Doubling one loss or capacitance in a 60 GHz differential load

A symmetric one-turn coil loads a 60 GHz differential stage. How do its Q and self-resonance respond when its shunt conductance, series resistance or shunt capacitance is doubled, one at a time?

THE MODEL
Between its ends the coil has the impedance Zs = R + jωL. From each end to ground runs Yp = G + jωC. The assumed values are L = 100 pH, R = 2 Ω, G = 1 mS and C = 20 fF, independent of frequency.

Pause: what does the port see with one end grounded, and what under differential drive?

Grounding one end shorts its Yp, and the other Yp carries the full port voltage V. Under differential drive the ends sit at +V/2 and −V/2, so each Yp carries half of V. Dividing the port current by V gives

Grounded: Yg = 1/Zs + Yp
Differential: Yd = 1/Zs + Yp/2

SELF-RESONANCE
Set Im Y = 0, with R²C < L:

ωg² = 1/(LC) − R²/L²
ωd² = 2/(LC) − R²/L²

The ratio ωd/ωg tends to √2 as R²C/L → 0. Here the resonances lie at 112 GHz grounded and 159 GHz differential.

Q
Define Q as 2π times the peak magnetic energy divided by the energy lost per cycle. For a port amplitude V these energies are LV²/(2|Zs|²) and πV² Re Y/ω. Hence

Q = B/Re Y, with B = ωL/|Zs|²

With Gs = R/|Zs|², Re Y is Gs + G grounded and Gs + G/2 differential:

Qd/Qg = (Gs + G)/(Gs + G/2)

This gain climbs from 1 towards 2 as G/Gs grows. At 60 GHz, Qg = 11.0, Qd = 13.9 and the gain is 1.26.

CHANGE 1: DOUBLE G
Pause: does Qd rise or fall, and by what factor?

Reasoning: the differential port now sees G where it saw G/2. That is the loss of the original grounded coil, so Qd must fall by the original gain, 1.26. The gain itself must rise, because shunt loss weighs more.

Calculation: Qd falls from 13.9 to 11.0. The gain rises to 1.42.

CHANGE 2: DOUBLE R, WITH G RESTORED
Pause: will Qd halve?

Reasoning: for R ≪ ωL, Gs nearly doubles and B hardly moves, but G/2 stays. Qd therefore falls by less than 2, by about (2Gs + G/2)/(Gs + G/2) = 1.74. The gain must shrink, because series loss weighs more.

Calculation: Qd falls to 7.99, a factor of 1.74. The gain drops to 1.15.

CHANGE 3: DOUBLE C, WITH R RESTORED
Pause: where does the differential self-resonance go, and does Qd follow?

Reasoning: the port now sees C where it saw C/2, so the differential resonance must land on the original grounded one, lower by a factor close to √2. Qd at 60 GHz must stay put, since C enters neither B nor Re Y.

Calculation: the differential resonance falls from 159 GHz to 112 GHz, a factor of 1.41. Qd remains 13.9.

The plot below shows Qd against frequency for the original coil and for each change, with L fixed at 100 pH and the other elements at their original values. Doubling R costs more Q at low frequency, and doubling G costs more at high frequency. The two curves cross near 101 GHz, so at 60 GHz series resistance is the more harmful loss to double.

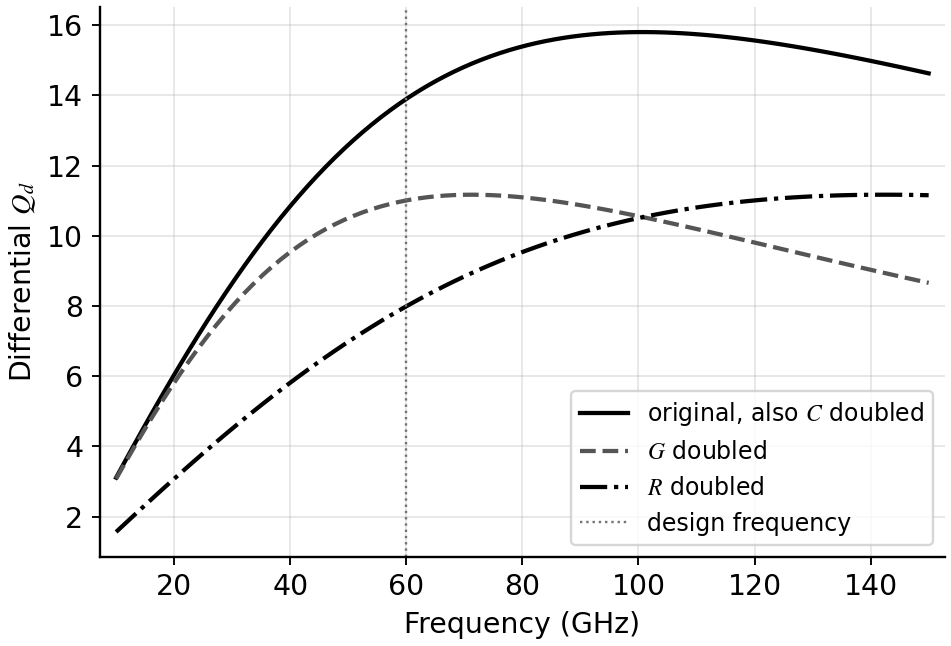

